\section*{Periodogram statistics and the cepstral estimate of a viscosity}

\subsection*{Problem}

An ab initio molecular dynamics run on a model semiconductor melt of volume $V$ and temperature $T$ records $\ell$ fluxes $J^{(p)}_n$, $p=1,\dots,\ell$, at the times $n\epsilon$, $n=0,\dots,N-1$, with $N$ even. For the shear viscosity the fluxes are the $\ell=5$ traceless components of the stress tensor $\Pi$,
\begin{equation}
\Pi_{xy},\quad \Pi_{yz},\quad \Pi_{zx},\quad \frac{\Pi_{xx}-\Pi_{yy}}{2},\quad \frac{\Pi_{xx}+\Pi_{yy}-2\Pi_{zz}}{2\sqrt3}.
\end{equation}
In an isotropic liquid these are mutually uncorrelated and share one autocorrelation function. Angle brackets denote ensemble averages, and indices are taken modulo $N$, also in Kronecker deltas. Adopt four premises.

\begin{itemize}
\item[H1.] Each flux is a real Gaussian vector of zero mean.
\item[H2.] The $\ell$ fluxes are independent and have the same covariance matrix $K$.
\item[H3.] The series is stationary on a ring of $N$ points, with a spectrum $S_k=S_{N-k}>0$ at the frequencies $\omega_k=2\pi k/(N\epsilon)$:
\begin{equation}\label{eq:K}
K_{mn}=\langle J_mJ_n\rangle=\frac{1}{N\epsilon}\sum_{k=0}^{N-1}S_k\,e^{2\pi ik(m-n)/N}.
\end{equation}
\item[H4.] The number $P$ of cepstral coefficients kept is fixed independently of the data, with $1\le P\le N/2$.
\end{itemize}

The viscosity is defined by the Green--Kubo integral, taken by the trapezoidal rule over half the ring:
\begin{equation}\label{eq:GK}
\eta=\frac{V\epsilon}{2k_BT}\sum_{n=0}^{N-1}K_{0n}=\frac{VS_0}{2k_BT}.
\end{equation}
The periodogram averaged over the fluxes is
\begin{equation}\label{eq:per}
\hat S_k=\frac{\epsilon}{\ell N}\sum_{p=1}^{\ell}\bigl|F^{(p)}_k\bigr|^2,\qquad F^{(p)}_k=\sum_{n=0}^{N-1}J^{(p)}_ne^{-2\pi ikn/N}.
\end{equation}
Put $\xi_k=\hat S_k/S_k$, $\lambda_k=\langle\ln\xi_k\rangle$ and $L_k=\ln\hat S_k-\lambda_k$, so that $\langle L_k\rangle=\ln S_k$. Real fluxes give $L_{N-k}=L_k$. The cepstral coefficients are therefore real and even in $n$, and they define the estimate $\hat\Lambda$ of $\ln S_0$:
\begin{equation}\label{eq:cep}
\hat C_n=\frac1N\sum_{k=0}^{N-1}L_k\,e^{2\pi ikn/N},\qquad \hat\Lambda=\sum_{|n|<P}\hat C_n=\hat C_0+2\sum_{n=1}^{P-1}\hat C_n .
\end{equation}
Let $C_n$ be the same transform of $\ln S_k$. The estimate $\hat\eta=Ve^{\hat\Lambda}/(2k_BT)$ obeys $\ln(\hat\eta/\eta)=\hat\Lambda-\ln S_0$.

Find by two methods the distribution of $\hat S_k$, the bias and variance of $\ln\hat S_k$, and the bias and variance of $\hat\Lambda$. State what each method assumes, and evaluate the errors for an exponential stress correlation.

\subsection*{Notation}

Call $0<k<N/2$ the interior and $k=0,N/2$ the end points. Set $d_k=2$ in the interior, $d_k=1$ at the end points, and
\begin{equation}
a_k=\frac{\ell d_k}{2},\qquad M=2P-1,\qquad \Delta=\psi'(\ell/2)-2\psi'(\ell).
\end{equation}
Here $\psi=\Gamma'/\Gamma$ is the digamma function, and $\psi'(a)=\sum_{j\ge0}(a+j)^{-2}$.

\subsection*{Route A: probability densities and frequency weights}

\paragraph{A1. Fourier amplitudes.}
Insert \eqref{eq:K} into the products of amplitudes of one flux, and use $\sum_ne^{2\pi i(k-j)n/N}=N\delta_{kj}$ and $F_j^*=F_{-j}$:
\begin{equation}
\langle F_kF_j^*\rangle=\frac{NS_k}{\epsilon}\,\delta_{kj},\qquad \langle F_kF_j\rangle=\frac{NS_k}{\epsilon}\,\delta_{k,-j}.
\end{equation}
For $0\le k,j\le N/2$ both averages vanish when $j\ne k$. In the interior $\langle F_k^2\rangle=0$ as well, so the real and imaginary parts of $F_k$ are uncorrelated and each has variance $NS_k/(2\epsilon)$. At an end point $F_k$ is real, with variance $NS_k/\epsilon$.

These variables are linear in the fluxes, hence jointly Gaussian, and uncorrelated jointly Gaussian variables are independent. By \eqref{eq:per}, $\xi_k$ is then the mean of the squares of $\ell d_k=2a_k$ independent standard normal variables:
\begin{equation}\label{eq:chi}
\xi_k\sim\frac{\chi^2_{2a_k}}{2a_k}.
\end{equation}
Different frequencies involve different variables, so $\xi_0,\dots,\xi_{N/2}$ are independent.

\paragraph{A2. Moments of the logarithm.}
The radius $R$ of a standard normal vector in $2a$ dimensions has a density proportional to $R^{2a-1}e^{-R^2/2}$. Substituting $R^2=2a\xi$ and normalising gives the density of $\xi$ and its moments for $s>-a$:
\begin{equation}
f(\xi)=\frac{a^a\xi^{a-1}e^{-a\xi}}{\Gamma(a)},\qquad \langle\xi^s\rangle=\int_0^\infty\xi^sf(\xi)\,d\xi=\frac{\Gamma(a+s)}{a^s\,\Gamma(a)}.
\end{equation}
Since $\xi^s=e^{s\ln\xi}$, the function $\ln\Gamma(a+s)-\ln\Gamma(a)-s\ln a$ generates the cumulants of $\ln\xi$. Its first two derivatives at $s=0$ are
\begin{equation}\label{eq:logA}
\lambda_k=\psi(a_k)-\ln a_k,\qquad \operatorname{Var}L_k=\psi'(a_k).
\end{equation}

\paragraph{A3. The estimate as a weighted mean.}
Carrying out the sum over $n$ in \eqref{eq:cep} first gives
\begin{equation}\label{eq:D}
\hat\Lambda=\frac1N\sum_{k=0}^{N-1}D_kL_k,\qquad D_k=\sum_{|n|<P}e^{2\pi ikn/N}=\frac{\sin(M\pi k/N)}{\sin(\pi k/N)}.
\end{equation}
At the end points $D_0=M$ and $D_{N/2}=(-1)^{P-1}$. The Dirichlet kernel $D_k$ is the transform of a window of $M$ ones, which by H4 occupy distinct sites of the ring. Fourier inversion and Parseval's theorem give
\begin{equation}\label{eq:sums}
\sum_{k=0}^{N-1}D_k=N,\qquad \sum_{k=0}^{N-1}D_k^2=NM.
\end{equation}
Average \eqref{eq:D} and insert $\ln S_k=\sum_nC_ne^{-2\pi ikn/N}$. The kernel retains the terms with $|n|<P$, whereas $\ln S_0$ contains all $N$ terms, so the bias is
\begin{equation}\label{eq:bias}
b=\langle\hat\Lambda\rangle-\ln S_0=-\sum_{n=P}^{N-P}C_n .
\end{equation}

\paragraph{A4. Variance.}
Each interior value occurs twice in \eqref{eq:D}, at $k$ and at $N-k$. In terms of independent variables,
\begin{equation}\label{eq:fold}
\hat\Lambda=\frac1N\Bigl[ML_0+(-1)^{P-1}L_{N/2}+2\sum_{k=1}^{N/2-1}D_kL_k\Bigr].
\end{equation}
The variances add with squared weights. By \eqref{eq:sums} the interior sum of $D_k^2$ is $(NM-M^2-1)/2$, and therefore
\begin{equation}\label{eq:varA}
\begin{aligned}
\operatorname{Var}\hat\Lambda&=\frac{(M^2+1)\,\psi'(\ell/2)+2(NM-M^2-1)\,\psi'(\ell)}{N^2}\\
&=\psi'(\ell)\,\frac{4P-2}{N}+\Delta\,\frac{M^2+1}{N^2}.
\end{aligned}
\end{equation}

\subsection*{Route B: Laplace transforms and cepstral covariances}

\paragraph{B1. The periodogram as a quadratic form.}
For $0\le k\le N/2$ define the real symmetric matrices
\begin{equation}
(Q_k)_{mn}=\frac{d_k}{N}\cos\frac{2\pi k(m-n)}{N}.
\end{equation}
Summing geometric series gives $Q_kQ_j=\delta_{kj}Q_k$ and $\sum_kQ_k=\mathbf 1$, and the diagonal gives $\operatorname{tr}Q_k=d_k$. The $Q_k$ are thus orthogonal projectors of rank $d_k$. Equations \eqref{eq:K} and \eqref{eq:per} become
\begin{equation}
K=\sum_{k=0}^{N/2}\frac{S_k}{\epsilon}Q_k,\qquad \xi_k=\frac{\epsilon}{2a_kS_k}\sum_{p=1}^{\ell}J^{(p)\mathsf T}Q_kJ^{(p)}.
\end{equation}
For a symmetric positive semidefinite matrix $A$, the Gaussian integral is $\langle e^{-J^{\mathsf T}AJ/2}\rangle=\det(\mathbf 1+KA)^{-1/2}$. Choose $A=\sum_k\epsilon t_kQ_k/(a_kS_k)$ with $t_k\ge0$. Then $KA=\sum_k(t_k/a_k)Q_k$ has the eigenvalues $t_k/a_k$ with multiplicities $d_k$. The $\ell$ independent fluxes contribute equal factors:
\begin{equation}\label{eq:lap}
\Bigl\langle\exp\Bigl(-\sum_{k=0}^{N/2}t_k\xi_k\Bigr)\Bigr\rangle=\det(\mathbf 1+KA)^{-\ell/2}=\prod_{k=0}^{N/2}\Bigl(1+\frac{t_k}{a_k}\Bigr)^{-a_k}.
\end{equation}
A joint Laplace transform determines the distribution of nonnegative variables. The product form shows that the $\xi_k$ are independent. Since $\chi^2_\nu$ has the transform $(1+2t)^{-\nu/2}$, each factor belongs to $\chi^2_{2a_k}/(2a_k)$.

\paragraph{B2. Mean of the logarithm.}
Drop the index and put $X=a\xi$, whose transform is $\phi(t)=\langle e^{-tX}\rangle=(1+t)^{-a}$. Frullani's integral expresses the logarithm through exponentials:
\begin{equation}\label{eq:fru}
\ln X=\int_0^\infty\frac{e^{-t}-e^{-tX}}{t}\,dt .
\end{equation}
For fixed $X$ the integrand has one sign, so its absolute value integrates to $|\ln X|$. Moreover $(\ln X)^2$ is bounded by a constant times $X+X^{-1/4}$. The averages $\langle X\rangle=a$ and $\langle X^{-1/4}\rangle=\int_0^\infty t^{-3/4}\phi(t)\,dt/\Gamma(1/4)$ are finite for $a\ge1/2$. Fubini's theorem therefore allows \eqref{eq:fru} and its square to be averaged under the integral signs. The first average is Dirichlet's integral for the digamma function:
\begin{equation}
\langle\ln X\rangle=\int_0^\infty\frac{e^{-t}-(1+t)^{-a}}{t}\,dt=\psi(a),\qquad \lambda=\psi(a)-\ln a .
\end{equation}

\paragraph{B3. Variance of the logarithm.}
The covariance of $e^{-sX}$ and $e^{-tX}$ is $\phi(s+t)-\phi(s)\phi(t)$. Substitute $s=u/(1-u)$ and $t=v/(1-v)$, for which $1+s+t=(1-uv)/[(1-u)(1-v)]$:
\begin{equation}
\begin{aligned}
\operatorname{Var}\ln X&=\int_0^\infty\!\!\int_0^\infty\frac{\phi(s+t)-\phi(s)\phi(t)}{st}\,ds\,dt\\
&=\int_0^1\!\!\int_0^1(1-u)^{a-1}(1-v)^{a-1}\,\frac{(1-uv)^{-a}-1}{uv}\,du\,dv .
\end{aligned}
\end{equation}
With Euler's beta function $\mathrm B$, the binomial series reads $(1-uv)^{-a}-1=\sum_{j\ge1}(uv)^j/[j\,\mathrm B(j,a)]$. Its terms are positive and may be integrated one by one, and each of the two integrations yields $\mathrm B(j,a)$. Using $\sum_{j\ge1}u^j/j=-\ln(1-u)$ and then $1-u=e^{-y}$,
\begin{equation}
\begin{aligned}
\operatorname{Var}\ln X&=\sum_{j\ge1}\frac{\mathrm B(j,a)}{j}=-\int_0^1\frac{(1-u)^{a-1}\ln(1-u)}{u}\,du\\
&=\int_0^\infty\frac{y\,e^{-ay}}{1-e^{-y}}\,dy=\sum_{j\ge0}\frac{1}{(a+j)^2}=\psi'(a).
\end{aligned}
\end{equation}
This is also the variance of $L_k$, which differs from $\ln X$ by a constant.

\paragraph{B4. Covariance of the cepstrum.}
Independence and the mirror symmetry $L_{N-k}=L_k$ give, on the whole ring,
\begin{equation}
\operatorname{Cov}(L_k,L_j)=\psi'(\ell)\,(\delta_{kj}+\delta_{k,-j})+\Delta\,\delta_{kj}\,(\delta_{k,0}+\delta_{k,N/2}).
\end{equation}
At an end point both deltas of the first term act, and the total is $2\psi'(\ell)+\Delta=\psi'(\ell/2)$, as required. Transforming both indices according to \eqref{eq:cep} yields
\begin{equation}\label{eq:covC}
\operatorname{Cov}(\hat C_m,\hat C_n)=\frac{\psi'(\ell)}{N}\,(\delta_{mn}+\delta_{m,-n})+\frac{\Delta}{N^2}\bigl[1+(-1)^{m+n}\bigr].
\end{equation}
Sum over $|m|<P$ and $|n|<P$. By H4 each delta is satisfied by $M$ pairs. The constant gives $M^2$, and the alternating term gives $\bigl[\sum_{|n|<P}(-1)^n\bigr]^2=1$. Hence
\begin{equation}\label{eq:varB}
\operatorname{Var}\hat\Lambda=\psi'(\ell)\,\frac{4P-2}{N}+\Delta\,\frac{M^2+1}{N^2},
\end{equation}
in agreement with \eqref{eq:varA}. In the first term, in units of $\psi'(\ell)/N$, the coefficient $\hat C_0$ contributes 2 and each of the $P-1$ terms $2\hat C_n$ contributes 4. Finally, $\langle\hat C_n\rangle=C_n$ by linearity and $\ln S_0=\sum_{n=0}^{N-1}C_n$, so the bias is minus the sum of the discarded coefficients, as in \eqref{eq:bias}.

\subsection*{Result}

The series for $\psi'$ gives $\Delta=2\sum_{j\ge0}(-1)^j(\ell+j)^{-2}$. Its terms alternate and decrease, so $0<\Delta<2/\ell^2$. Comparison of the series for $\psi'$ with an integral gives $\psi'(\ell)>1/\ell$. The ratio $r$ of the second term of \eqref{eq:varB} to the first thus obeys
\begin{equation}
0<r=\frac{\Delta\,(M+1/M)}{2N\psi'(\ell)}<\frac{M+1/M}{\ell N}\le\frac{2P}{\ell N}.
\end{equation}
Under H1--H4, at interior frequencies,
\begin{equation}
\hat S_k\sim S_k\,\frac{\chi^2_{2\ell}}{2\ell},\qquad \langle\ln\hat S_k\rangle-\ln S_k=\psi(\ell)-\ln\ell,\qquad \operatorname{Var}\ln\hat S_k=\psi'(\ell),
\end{equation}
with $\ell/2$ in place of $\ell$ at the end points. The cepstral estimate has
\begin{equation}\label{eq:final}
\operatorname{Var}\ln\hat\eta=\operatorname{Var}\hat\Lambda=\psi'(\ell)\,\frac{4P-2}{N}\,(1+r),
\end{equation}
which reduces to $\psi'(\ell)(4P-2)/N$ for $2P\ll\ell N$.

\subsection*{What each route assumes}

\paragraph{Route A.}
H3 makes the Fourier amplitudes uncorrelated. H1 is used twice: to turn zero covariance into independence, and to supply the spherical density in A2. H2 makes the $2a_k$ squares independent and equally weighted. The cumulants require $\langle\xi^s\rangle$ to be finite near $s=0$, which holds because $a_k>0$. Adding variances in \eqref{eq:fold} requires uncorrelated $L_0,\dots,L_{N/2}$, and reducing the sum by Parseval's theorem requires equal variances in the interior.

\paragraph{Route B.}
H1 enters once, through the Gaussian determinant. H3 makes $K$ a combination of the projectors that define the periodogram, and H2 supplies the power $\ell$ in \eqref{eq:lap}. The density of $\xi$ is not used. Its place is taken by the uniqueness theorem for Laplace transforms and by Fubini's theorem, whose condition was verified in B2. Equal interior variances produce the Kronecker deltas in \eqref{eq:covC}. That equation gives the variance of any fixed linear combination of cepstral coefficients.

\paragraph{Both routes.}
H4 makes the weights nonrandom and keeps the window from overlapping itself. Neither route needs a smooth spectrum for the variance, because $S_k$ cancels from $\xi_k$. The shape of the spectrum enters the bias \eqref{eq:bias}, which vanishes if $C_n=0$ for $P\le n\le N/2$.

Equal spectra cannot replace H2. Five identical copies of one flux give the periodogram of $\ell=1$, for which the first term of \eqref{eq:varB} is $\psi'(1)/\psi'(5)=7.43$ times as large.

Nor can conditions on covariances replace H1 and H2. Multiply all fluxes by one positive random factor $Y$, independent of them, with $\langle Y^2\rangle=1$. Their covariances are unchanged, but every $\ln\hat S_k$ gains $2\ln Y$. The weights $D_k/N$ sum to one by \eqref{eq:sums}, so $\operatorname{Var}\hat\Lambda$ gains $4\operatorname{Var}\ln Y$, whatever the value of $N$.

\subsection*{Numbers for the model melt}

Take the stress correlation $(k_BTG/V)\,e^{-|t|/\tau}$, with an assumed shear modulus $G=8$ GPa and an assumed relaxation time $\tau=0.1$ ps. The run has $N=5000$ samples at intervals of $\epsilon=20$ fs and lasts 100 ps. Sampling the correlation and summing it over shifts by $N\epsilon$ gives, with $\rho=e^{-\epsilon/\tau}$,
\begin{equation}
S_k=\frac{k_BTG\epsilon}{V}\,\frac{1-\rho^2}{1-2\rho\cos(2\pi k/N)+\rho^2},\qquad \eta=\frac{G\epsilon}{2}\coth\frac{\epsilon}{2\tau}.
\end{equation}
The model's viscosity \eqref{eq:GK} is 0.803 mPa\,s, which lies 0.33\% above the continuous-time integral $G\tau$.

Expanding the logarithm gives $\ln S_k=\text{const}+\sum_{m\ne0}(\rho^{|m|}/|m|)\,e^{-2\pi ikm/N}$, and $C_n$ collects the terms with $m\equiv n$ modulo $N$. The discarded terms are positive and have $|m|\ge P$, so
\begin{equation}
-b_{\max}<b<0,\qquad b_{\max}=2\sum_{m\ge P}\frac{\rho^m}{m}=2\int_0^\rho\frac{x^{P-1}}{1-x}\,dx .
\end{equation}
For $\ell=5$, equation \eqref{eq:logA} gives an interior bias of $-0.1033$ and a variance of $0.2213$ for $\ln\hat S_k$. At the end points the values are $-0.2131$ and $0.4904$. Equation \eqref{eq:final} and the bound on the bias then give:

\begin{center}
\begin{tabular}{cccc}
$P$ & $(\operatorname{Var}\ln\hat\eta)^{1/2}$ & $r$ (\%) & $b_{\max}$\\
\hline
8 & 0.0364 & 0.032 & 0.1992\\
16 & 0.0524 & 0.067 & 0.0229\\
32 & 0.0747 & 0.136 & 0.0005
\end{tabular}
\end{center}

Raising $P$ lowers the bound on the bias and raises the standard deviation. Of the three choices, $P=16$ is the smallest for which the bound lies below the standard deviation of $\ln\hat\eta$.

The plot below shows the standard deviation and $b_{\max}$ as functions of $P$, for $\ell=5$, $N=5000$ and $\epsilon/\tau=0.2$, together with $(\operatorname{Var}\ln\hat\eta+b_{\max}^2)^{1/2}$, which bounds the root-mean-square (rms) error of $\ln\hat\eta$. The bound on the bias falls roughly exponentially, whereas the standard deviation grows only about as $\sqrt P$. The bound on the rms error therefore has a shallow minimum close to $P=16$ and rises much faster when too few coefficients are kept than when too many are.

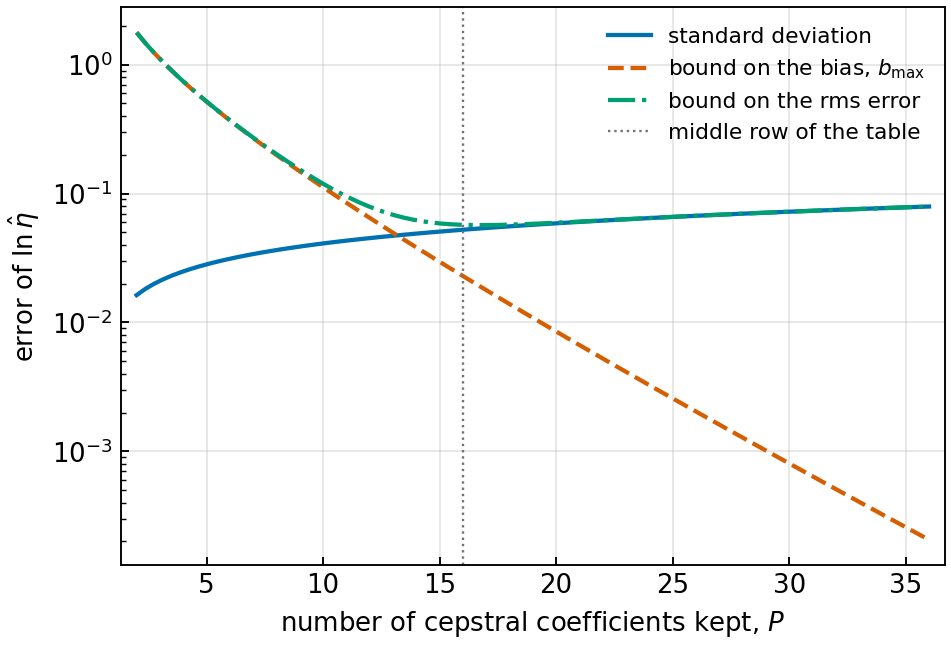

